\section*{Bounds on a circular contact with interface and spreading resistance}

\subsection*{1. Premises and claim}

A semiconductor fills the half-space $z>0$. A metal touches it on the disc $D$ of radius $a$ and area $A=\pi a^2$ in the plane $z=0$. Points of that plane are written $\mathbf r$, measured from the centre of the disc, with $r=|\mathbf r|$. The premises are:

\begin{enumerate}
\item The semiconductor is homogeneous, isotropic and ohmic, with resistivity $\rho>0$. The current is steady. Hence $\mathbf J=-\nabla\varphi/\rho$ and $\nabla^2\varphi=0$ for $z>0$.
\item The metal is an equipotential at voltage $V$.
\item The interface has zero thickness and a linear law, with a contact resistivity $\rho_c>0$ (resistance times area) that is uniform over $D$.
\item No current crosses the plane $z=0$ outside $D$.
\item The return electrode is at infinity, where $\varphi\to0$. The dissipated power is finite.
\end{enumerate}

Let $j(\mathbf r)=J_z(\mathbf r,0)$, counted positive from metal into semiconductor. The interface law, the total current and the resistance are
\begin{equation}\label{eq:law}
V-\varphi(\mathbf r,0)=\rho_c\,j(\mathbf r)\quad\text{on }D,\qquad I=\int_D j\,dA,\qquad R=\frac VI .
\end{equation}
Define three resistances:
\begin{equation}\label{eq:defs}
R_c=\frac{\rho_c}{\pi a^2},\qquad R_H=\frac{\rho}{4a},\qquad R_U=\frac{8\rho}{3\pi^2a}.
\end{equation}
The first is the interface resistance at uniform current density. The second will be identified as the Holm resistance of an equipotential disc, the third as the spreading resistance at uniform current density.

\textbf{Claim.} Under premises 1--5, for all $a$, $\rho$ and $\rho_c$,
\begin{equation}\label{eq:claim}
R_c+R_H\le R\le R_c+R_U .
\end{equation}

\subsection*{2. Reduction to an equation on the disc}

A current $dI$ injected at a surface point flows radially into the half-space. At distance $s$ it is spread over a hemisphere, so its density is $dI/(2\pi s^2)$. Integrating the field $\rho\,dI/(2\pi s^2)$ inward from infinity gives the potential $\rho\,dI/(2\pi s)$. This potential is harmonic for $z>0$, vanishes at infinity and drives no current through the rest of the surface.

Superpose such sources with density $j$. By the uniqueness theorem for the Neumann problem, with premise 5, the sum is the potential belonging to $j$:
\begin{equation}\label{eq:phi}
\varphi(\mathbf r,z)=\frac{\rho}{2\pi}\int_D\frac{j(\mathbf r')\,dA'}{\sqrt{|\mathbf r-\mathbf r'|^2+z^2}} .
\end{equation}
For real functions $f$, $g$ on $D$ introduce
\begin{equation}\label{eq:G}
(Gf)(\mathbf r)=\frac{\rho}{2\pi}\int_D\frac{f(\mathbf r')\,dA'}{|\mathbf r-\mathbf r'|},\qquad
\langle f,g\rangle=\int_D fg\,dA ,
\end{equation}
and write $\|f\|^2=\langle f,f\rangle$ and $S[f]=\langle f,Gf\rangle$. The kernel is symmetric in its two points, so $\langle f,Gg\rangle=\langle g,Gf\rangle$.

Call $f$ \emph{normalised} if $\langle 1,f\rangle=1$. A normalised $f$ is a way of distributing unit current over the disc. The actual distribution is $f_*=j/I$. By \eqref{eq:phi} the surface potential is $I\,Gf_*$. Dividing the interface law in \eqref{eq:law} by $I$ gives
\begin{equation}\label{eq:ie}
\rho_c f_*+Gf_*=R\quad\text{on }D,\qquad \langle 1,f_*\rangle=1 .
\end{equation}
The interface drop and the semiconductor drop may each vary over the disc, but their sum is constant.

\subsection*{3. The spreading term as an integral over chords}

Fix $\mathbf r$ in $D$ and use polar coordinates centred on it: $\mathbf r'=\mathbf r+s\,\mathbf e_\theta$. Here $\mathbf e_\theta$ is the unit vector at angle $\theta$, with $0\le\theta<\pi$, and $s$ takes both signs. Then $dA'=|s|\,ds\,d\theta$ and $|\mathbf r-\mathbf r'|=|s|$. The factors $|s|$ cancel in \eqref{eq:G}. What remains, for each $\theta$, is the integral of $f$ along the chord through $\mathbf r$.

For given $\theta$ take Cartesian coordinates with origin at the centre of the disc, $x$ along $\mathbf e_\theta$ and $y$ along the perpendicular unit vector $\mathbf n_\theta$. The chord at offset $y$ has half-length $b=\sqrt{a^2-y^2}$. Define the \emph{projection} of $f$:
\begin{equation}\label{eq:proj}
F(\theta,y)=\int_{-b}^{b}f\,dx,\qquad\text{so that}\qquad \int_{-a}^{a}F(\theta,y)\,dy=\langle 1,f\rangle
\end{equation}
for every $\theta$. The chord through $\mathbf r$ has $y=\mathbf r\cdot\mathbf n_\theta$. Therefore
\begin{equation}\label{eq:Gchord}
(Gf)(\mathbf r)=\frac{\rho}{2\pi}\int_0^\pi F(\theta,\mathbf r\cdot\mathbf n_\theta)\,d\theta .
\end{equation}

Multiply by $f(\mathbf r)$ and integrate over $D$ at fixed $\theta$, with $dA=dx\,dy$. The factor $F$ does not depend on $x$, and the $x$ integral of $f$ produces a second factor $F$:
\begin{equation}\label{eq:Schord}
S[f]=\frac{\rho}{2\pi}\int_0^\pi d\theta\int_{-a}^{a}F(\theta,y)^2\,dy .
\end{equation}
For $f\ge0$ the exchange of integrations is allowed by Tonelli's theorem. For a square-integrable $f$ of either sign, the Cauchy--Schwarz inequality along a chord gives $F^2\le2a\int f^2dx$. The right side of \eqref{eq:Schord} is then at most $\rho a\|f\|^2$. The same estimate for $|f|$ shows absolute convergence, so Fubini's theorem allows the exchange. Thus
\begin{equation}\label{eq:pos}
0\le S[f]\le\rho a\,\|f\|^2 .
\end{equation}

So $G$ is a symmetric, bounded, non-negative operator on square-integrable functions. Since $\rho_c>0$, the Lax--Milgram theorem gives a unique square-integrable solution of $\rho_cj+Gj=V$. It is proportional to $V$. For $V\ne0$ it obeys $VI=\rho_c\|j\|^2+S[j]>0$. Hence $R$ is well defined and positive, and $f_*$ exists.

\subsection*{4. Minimum principle}

Define
\begin{equation}\label{eq:W}
W[f]=\rho_c\|f\|^2+S[f].
\end{equation}
For a current density $If$, the quantity $I^2\rho_c\|f\|^2$ is the heat produced per unit time in the interface. The quantity $I^2S[f]$ is the integral of current density times surface potential, that is, the power delivered to the half-space. So $W$ is the total power per squared current.

Take the scalar product of \eqref{eq:ie} with $f_*$. Because $f_*$ is normalised,
\begin{equation}\label{eq:WR}
W[f_*]=R .
\end{equation}
Any other normalised, square-integrable $f$ can be written $f=f_*+g$ with $\langle1,g\rangle=0$. Expand \eqref{eq:W}, using the symmetry of $G$:
\begin{equation}
W[f]=W[f_*]+2\langle g,\rho_cf_*+Gf_*\rangle+W[g].
\end{equation}
By \eqref{eq:ie} the middle term is $2R\langle1,g\rangle=0$. By \eqref{eq:pos}, $W[g]\ge\rho_c\|g\|^2$. Hence
\begin{equation}\label{eq:min}
W[f]=R+W[f-f_*]\ge R+\rho_c\|f-f_*\|^2 .
\end{equation}
This is Thomson's principle for the contact: $R$ is the minimum of $W$ over normalised distributions, and $f_*$ is the unique minimiser. Every normalised trial function gives an upper bound on $R$. Every lower bound on $W$ that holds for all normalised functions gives a lower bound on $R$.

\subsection*{5. The two terms minimised separately}

\paragraph{Interface term.} Let $f_U=1/A$ be the uniform distribution. For normalised $f$ we have $\langle f,f_U\rangle=1/A$ and $\|f_U\|^2=1/A$. So $\|f-f_U\|^2=\|f\|^2-1/A$, and
\begin{equation}\label{eq:int}
\rho_c\|f\|^2=R_c+\rho_c\|f-f_U\|^2 .
\end{equation}
The interface term is least, and equal to $R_c$, for uniform current.

\paragraph{Spreading term.} For normalised $f$ each projection has unit integral, by \eqref{eq:proj}. Expanding the square,
\begin{equation}
\int_{-a}^{a}\Bigl(F-\frac1{2a}\Bigr)^2dy=\int_{-a}^{a}F^2\,dy-\frac1a+\frac1{2a}=\int_{-a}^{a}F^2\,dy-\frac1{2a}.
\end{equation}
Insert this in \eqref{eq:Schord}. The constant contributes $(\rho/2\pi)\,\pi/(2a)=R_H$, so
\begin{equation}\label{eq:spr}
S[f]=R_H+\frac{\rho}{2\pi}\int_0^\pi d\theta\int_{-a}^{a}\Bigl(F-\frac1{2a}\Bigr)^2dy\ \ge\ R_H .
\end{equation}
Equality requires a distribution whose projections are flat. Consider
\begin{equation}\label{eq:fH}
f_H(r)=\frac{1}{2\pi a\sqrt{a^2-r^2}} .
\end{equation}
On a chord, $a^2-r^2=b^2-x^2$. The substitution $x=b\sin t$ gives
\begin{equation}
F_H=\frac1{2\pi a}\int_{-b}^{b}\frac{dx}{\sqrt{b^2-x^2}}=\frac{1}{2\pi a}\int_{-\pi/2}^{\pi/2}dt=\frac1{2a},
\end{equation}
whatever the offset. By \eqref{eq:proj}, $f_H$ is normalised. By \eqref{eq:spr}, $S[f_H]=R_H$. By \eqref{eq:Gchord}, $Gf_H=\rho/(4a)$ at every point of $D$.

Thus $f_H$ makes the disc an equipotential and solves \eqref{eq:ie} for $\rho_c=0$, with $R=R_H$. This identifies $R_H$ as the Holm resistance. The spreading term is least when the current crowds toward the rim as in \eqref{eq:fH}.

The integral $\|f_H\|^2$ diverges logarithmically at the rim. Hence $f_H$ is not a trial function for $\rho_c>0$. The proof of inequality \eqref{eq:spr} made no use of it.

\subsection*{6. The two bounds}

\paragraph{Lower bound.} Apply \eqref{eq:int} and \eqref{eq:spr} to the actual distribution, and add. With \eqref{eq:WR},
\begin{equation}\label{eq:lower}
R=\rho_c\|f_*\|^2+S[f_*]\ \ge\ R_c+R_H+\rho_c\|f_*-f_U\|^2\ \ge\ R_c+R_H .
\end{equation}

\paragraph{Upper bound.} Use $f_U$ as trial function in \eqref{eq:min}. Its interface term is $R_c$. Its projection is the chord length divided by the area,
\begin{equation}\label{eq:FU}
F_U(y)=\frac{2\sqrt{a^2-y^2}}{\pi a^2}.
\end{equation}
This does not depend on $\theta$, so the angular integral in \eqref{eq:Schord} gives a factor $\pi$:
\begin{equation}\label{eq:SU}
S[f_U]=\frac\rho2\,\frac{4}{\pi^2a^4}\int_{-a}^{a}(a^2-y^2)\,dy=\frac{2\rho}{\pi^2a^4}\,\frac{4a^3}{3}=\frac{8\rho}{3\pi^2a}=R_U .
\end{equation}
Therefore $R\le W[f_U]=R_c+R_U$. Together with \eqref{eq:lower} this proves the claim \eqref{eq:claim}:
\begin{equation}\label{eq:result}
\boxed{\ \frac{\rho_c}{\pi a^2}+\frac{\rho}{4a}\ \le\ R\ \le\ \frac{\rho_c}{\pi a^2}+\frac{8\rho}{3\pi^2a}\ }
\end{equation}

\paragraph{Both inequalities are strict.} Insert \eqref{eq:FU} in \eqref{eq:Gchord}. Measure $\theta$ from the direction of $\mathbf r$, so that $y^2=r^2\sin^2\theta$. With $m=r^2/a^2$,
\begin{equation}\label{eq:GU}
(Gf_U)(r)=\frac{2\rho}{\pi^2a}\,E(m),\qquad E(m)=\int_0^{\pi/2}\sqrt{1-m\sin^2\theta}\;d\theta .
\end{equation}
Here $E$ is the complete elliptic integral of the second kind with parameter $m$. It falls from $\pi/2$ at the centre to $1$ at the rim. So $\rho_cf_U+Gf_U$ is not constant, $f_U$ does not solve \eqref{eq:ie}, and $\|f_*-f_U\|>0$. This makes the last step of \eqref{eq:lower} strict. By \eqref{eq:min} it also makes $W[f_U]>R$.

\subsection*{7. Error of simple addition}

Simple addition takes $R\approx R_c+R_H$. It combines the minimum of the interface term, reached at $f_U$, with the minimum of the spreading term, reached at $f_H$. One distribution cannot be both, so the sum is too low. Define the excess $\delta$ by
\begin{equation}\label{eq:delta}
R=R_c+R_H\,(1+\delta).
\end{equation}
Then \eqref{eq:result}, in its strict form, reads
\begin{equation}\label{eq:dmax}
0<\delta<\delta_{\max}=\frac{R_U}{R_H}-1=\frac{32}{3\pi^2}-1=0.0808 .
\end{equation}
Simple addition underestimates $R$ by at most 8.1 percent of the Holm spreading term.

Measure lengths in units of $a$ and $f$ in units of $1/a^2$. After multiplication by $a/\rho$, equation \eqref{eq:ie} contains the unknown $Ra/\rho$ and a single parameter,
\begin{equation}\label{eq:lam}
\lambda=\frac{\rho_c}{\rho a},\qquad \frac{R_c}{R_H}=\frac{4\lambda}{\pi}.
\end{equation}
So $\delta$ is a function of $\lambda$, the ratio of the length $\rho_c/\rho$ to the radius. The error relative to the whole resistance is
\begin{equation}\label{eq:rel}
\frac{R-R_c-R_H}{R}=\frac{\delta}{1+\delta+4\lambda/\pi}<\frac{\delta_{\max}}{1+\delta_{\max}+4\lambda/\pi},
\end{equation}
because the middle expression increases with $\delta$.

The excess does not decrease as $\lambda$ grows. To see this, combine \eqref{eq:min} and \eqref{eq:int}:
\begin{equation}
R_H\,(1+\delta)=\min_{\langle1,f\rangle=1}\Bigl(\rho_c\|f-f_U\|^2+S[f]\Bigr).
\end{equation}
At fixed $\rho$ and $a$, the bracket is a non-decreasing function of $\rho_c$ for each $f$. The set of trial functions does not depend on $\rho_c$. Hence the minimum is non-decreasing too.

\subsection*{8. Neither constant can be improved}

\paragraph{Large $\lambda$.} Write $f_*=f_U+g$ with $\langle1,g\rangle=0$. The mean of $Gf_U$ over the disc is $\langle f_U,Gf_U\rangle=R_U$. Let $w=Gf_U-R_U$ be the deviation from that mean. Constants are orthogonal to $g$, so $\langle g,f_U\rangle=0$ and $\langle g,Gf_U\rangle=\langle g,w\rangle$. Expanding \eqref{eq:WR} about $f_U$,
\begin{equation}
R=R_c+R_U+2\langle g,w\rangle+\rho_c\|g\|^2+S[g].
\end{equation}
Drop $S[g]\ge0$ and complete the square:
\begin{equation}\label{eq:square}
R\ \ge\ R_c+R_U+\rho_c\Bigl\|g+\frac{w}{\rho_c}\Bigr\|^2-\frac{\|w\|^2}{\rho_c}\ \ge\ R_c+R_U-\frac{\|w\|^2}{\rho_c}.
\end{equation}
From \eqref{eq:GU} and \eqref{eq:defs}, $w=(2\rho/\pi^2a)\,[E(m)-4/3]$. With $dA=\pi a^2\,dm$,
\begin{equation}\label{eq:v}
\|w\|^2=\frac{4\rho^2v}{\pi^3},\qquad v=\int_0^1\Bigl(E(m)-\frac43\Bigr)^2dm=0.0240 .
\end{equation}
Subtract $R_c+R_H$ from \eqref{eq:square} and divide by $R_H$:
\begin{equation}\label{eq:dlow}
\delta\ \ge\ \delta_-(\lambda)=\delta_{\max}-\frac{16\,v}{\pi^3\lambda}.
\end{equation}
Hence $\delta\to\delta_{\max}$ as $\lambda\to\infty$.

The same estimate limits the current crowding. Put $f=f_U$ in \eqref{eq:min} and use \eqref{eq:square}:
\begin{equation}
\rho_c\|f_*-f_U\|^2\le R_c+R_U-R\le\frac{\|w\|^2}{\rho_c}.
\end{equation}
Let $\eta$ be the root-mean-square deviation of $j$ from its mean $I/A$, divided by that mean. Then
\begin{equation}\label{eq:eta}
\eta=\sqrt A\,\|f_*-f_U\|\le\frac{\sqrt A\,\|w\|}{\rho_c}=\frac{2\sqrt v}{\pi\lambda}.
\end{equation}
In this mean-square sense the current becomes uniform as $\lambda\to\infty$.

\paragraph{Small $\lambda$.} Take trial functions with a weaker rim singularity than $f_H$:
\begin{equation}\label{eq:fq}
f_q(r)=\frac{2q+1}{2\pi a^2}\,(1-m)^{q-1/2},\qquad 0<q\le\frac12 .
\end{equation}
The choice $q=1/2$ gives $f_U$, and the limit $q\to0$ gives $f_H$. Since $\int_0^1(1-m)^{q-1/2}dm=2/(2q+1)$, each $f_q$ is normalised. Since $\int_0^1(1-m)^{2q-1}dm=1/(2q)$, the interface term is finite:
\begin{equation}\label{eq:intq}
\rho_c\|f_q\|^2=R_c\,\frac{(2q+1)^2}{8q}=R_c\Bigl[1+\frac{(1-2q)^2}{8q}\Bigr].
\end{equation}
On a chord, $f_q$ is proportional to $(b^2-x^2)^{q-1/2}$. The substitution $x=bt$ shows that the projection is proportional to $b^{2q}$. Its prefactor follows from the unit integral in \eqref{eq:proj}. In terms of Euler's beta function, $\int_{-1}^1(1-t^2)^p\,dt=B(\tfrac12,p+1)$ for $p>-1$. So the projection and, by \eqref{eq:Schord}, the spreading term are
\begin{equation}\label{eq:Sq}
F_q(y)=\frac{(1-y^2/a^2)^q}{a\,B(\tfrac12,q+1)},\qquad
S[f_q]=\frac{\rho}{2a}\,\frac{B(\tfrac12,2q+1)}{B(\tfrac12,q+1)^2}.
\end{equation}
Insert \eqref{eq:intq} and \eqref{eq:Sq} in $R\le W[f_q]$, and use \eqref{eq:delta} and \eqref{eq:lam}:
\begin{equation}\label{eq:dup}
\delta\ \le\ \delta_+(\lambda,q)=\frac{\lambda\,(1-2q)^2}{2\pi q}+\frac{2B(\tfrac12,2q+1)}{B(\tfrac12,q+1)^2}-1 .
\end{equation}
For $\lambda\le1/4$ choose $q=\sqrt\lambda$. The first term is then at most $\sqrt\lambda/(2\pi)$. The second tends to $1$ as $q\to0$, because $B$ is continuous there and $B(\tfrac12,1)=2$. Hence $\delta\to0$ as $\lambda\to0$.

The excess therefore runs from $0$ to $\delta_{\max}$ as $\lambda$ runs from $0$ to $\infty$. In a bound of the form \eqref{eq:result} valid for all $\lambda$, the coefficient $1/4$ cannot be raised and the coefficient $8/(3\pi^2)$ cannot be lowered. At a given $\lambda$, equations \eqref{eq:dlow} and \eqref{eq:dup} supply a further bracket, in which $q$ may be chosen to minimise $\delta_+$.

Where does the excess pass from one limit to the other? The plot shows, against $\lambda$, the bound $\delta_+$ at the best $q$, the bound $\delta_-$ (replaced by zero below $\lambda=0.15$, where it is negative), and between them the estimate of $\delta$ found by minimising $W$ numerically over normalised polynomials of degree 9 in $m$. Most of the rise takes place below $\lambda=1$; above it the two bounds close in on each other and approach $\delta_{\max}=0.0808$.

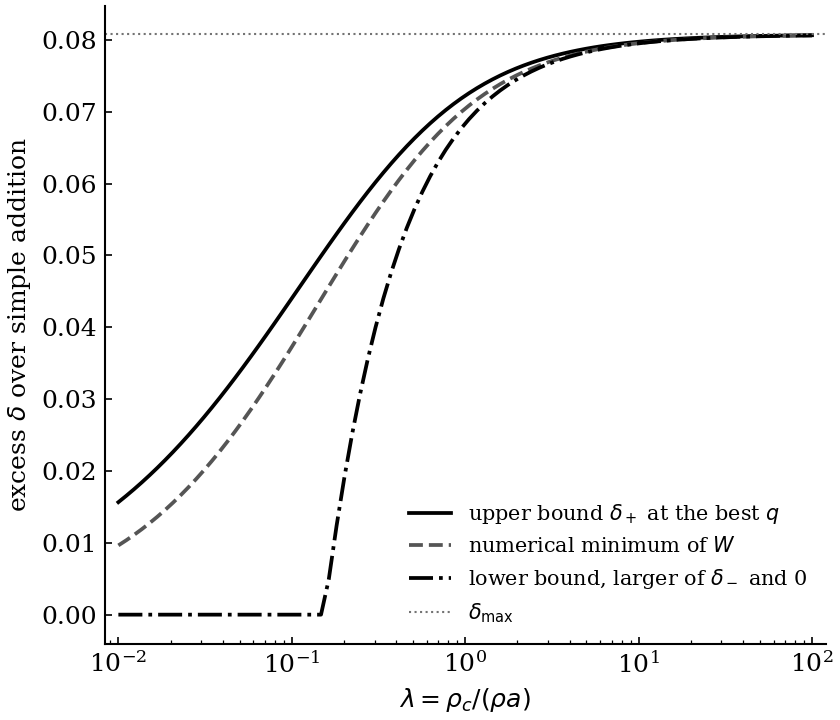

\subsection*{9. Contact resistivity from a known resistance}

Suppose $R$, $\rho$ and $a$ are known. Solving \eqref{eq:result} for $\rho_c$ gives
\begin{equation}\label{eq:inv}
A\,(R-R_U)\le\rho_c\le A\,(R-R_H).
\end{equation}
The lower limit is positive when $R>R_U$. The width of the interval is
\begin{equation}\label{eq:width}
A\,(R_U-R_H)=\frac\pi4\,\delta_{\max}\,\rho a ,
\end{equation}
so it shrinks in proportion to the radius. Subtracting the Holm term from $R$ yields the upper end, $\tilde\rho_c=A(R-R_H)$. By \eqref{eq:delta} this estimate is too high by the fraction
\begin{equation}\label{eq:over}
\frac{\tilde\rho_c-\rho_c}{\rho_c}=\frac{R_H\,\delta}{R_c}=\frac{\pi\delta}{4\lambda}.
\end{equation}
That fraction exceeds $\delta$ whenever $R_c<R_H$.

\subsection*{10. Numerical illustration}

Model an AuGeNi dot on bulk n-GaAs by premises 1--5, with radius $a=2\,\mu\mathrm m$. Assume a resistivity $\rho=0.01\,\Omega\,\mathrm{cm}$ and a contact resistivity $\rho_c=100\,\Omega\,\mu\mathrm m^2$, where $1\,\Omega\,\mu\mathrm m^2=10^{-8}\,\Omega\,\mathrm{cm}^2$. Both are assumed parameters, and the results below belong to the model.

Equations \eqref{eq:lam} and \eqref{eq:defs} give $\lambda=0.50$ and
\begin{equation}
R_c=7.96\,\Omega,\qquad R_H=12.50\,\Omega,\qquad R_U=13.51\,\Omega .
\end{equation}
The bounds \eqref{eq:result} are
\begin{equation}
20.46\,\Omega\ \le\ R\ \le\ 21.47\,\Omega .
\end{equation}
Simple addition gives the left-hand value. It falls short by at most 1.01~$\Omega$, and by \eqref{eq:rel} by at most 4.7 percent of $R$.

Equation \eqref{eq:dlow} gives $\delta_-=0.0560$. The bound \eqref{eq:dup} is least at $q=0.39$, where $\delta_+=0.0661$. With \eqref{eq:delta} the bracket narrows to
\begin{equation}
21.16\,\Omega\ \le\ R\ \le\ 21.28\,\Omega ,
\end{equation}
which lies in the upper half of the first interval. By \eqref{eq:eta}, the root-mean-square deviation of the current density is at most 20 percent of its mean.

Conversely, a known $R$ for this dot fixes $\rho_c$ through \eqref{eq:inv} to an interval of width 12.7~$\Omega\,\mu\mathrm m^2$. By \eqref{eq:over} with $\delta_-\le\delta\le\delta_+$, subtracting the Holm term overestimates $\rho_c$ by between 8.8 and 10.4 percent.